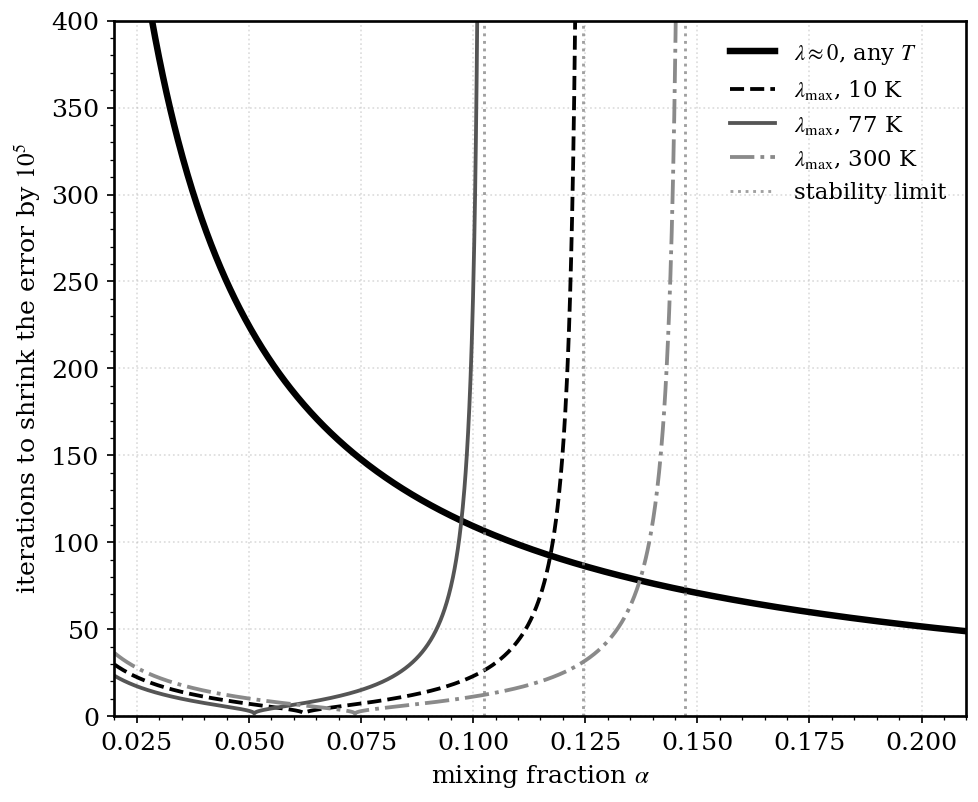

**Claim:** "Choose the mixing fraction at the lowest temperature of the sweep. The Fermi edge is sharpest there, so a setting that converges cold will converge warm."

**What limits it:** the left-to-right order of the three dotted lines. Each marks the largest stable $\alpha$, the fraction of each new potential that is accepted, at one temperature. The order does not follow the thermometer.

The system is a model modulation-doped quantum well, solved by Schrödinger–Poisson iteration with plain linear mixing. Near the solution, an error whose charge response returns $-\lambda$ times itself is multiplied by $1-\alpha(1+\lambda)$ per step. The thick curve follows the errors that provoke almost no response; the thin ones follow the stiffest error, $\lambda_{\max}$.

Suppose you tune at 10 K. The best setting is where the dashed curve meets the thick one, near $\alpha=0.117$. Now go straight up from that value: the 77 K curve has already left the plot, and its dotted line, near 0.102, lies behind you. Since that limit equals $2/(1+\lambda_{\max})$, the stiffest error at 77 K is multiplied by

$$1-\frac{2\times0.117}{0.102}\approx-1.29$$

per step. It changes sign and grows by nearly 30% each time, gaining a factor $10^5$ in about 45 iterations for as long as the linear estimate holds. A test at 300 K would give no warning, because $\alpha=0.117$ is stable there too.

The cause is the second subband. A subband's density responds to a potential shift in proportion to the Fermi occupation at its floor. At 77 K the second floor lies 7.4 meV above the Fermi level, about one $k_BT$, so it adds roughly a quarter of a full subband's response to a first subband that is still almost fully responsive. At 10 K, $k_BT$ is below 1 meV and the second subband hardly takes part. At 300 K the occupation at the first floor has dropped as well, and $\lambda_{\max}$ comes out lowest of the three.

**Choosing $\alpha$**

- **One temperature only:** take the crossing of its thin curve with the thick one, then step slightly left. The thin curve is the steep one, so an error to the right costs far more.
- **One setting for 10, 77 and 300 K:** the 77 K crossing decides. Read its height, then move left to $\alpha=0.09$. This adds only about ten iterations, and the thick curve now sets the pace at all three temperatures.
- **A continuous sweep:** start with 0.09 as well. Three temperatures do not locate the maximum of $\lambda_{\max}$, which may lie on either side of 77 K. This setting remains stable up to $\lambda_{\max}=2/0.09-1\approx21$, compared with 18.5 at 77 K. If the error starts to alternate in sign and grow at some intermediate temperature, reduce $\alpha$ there.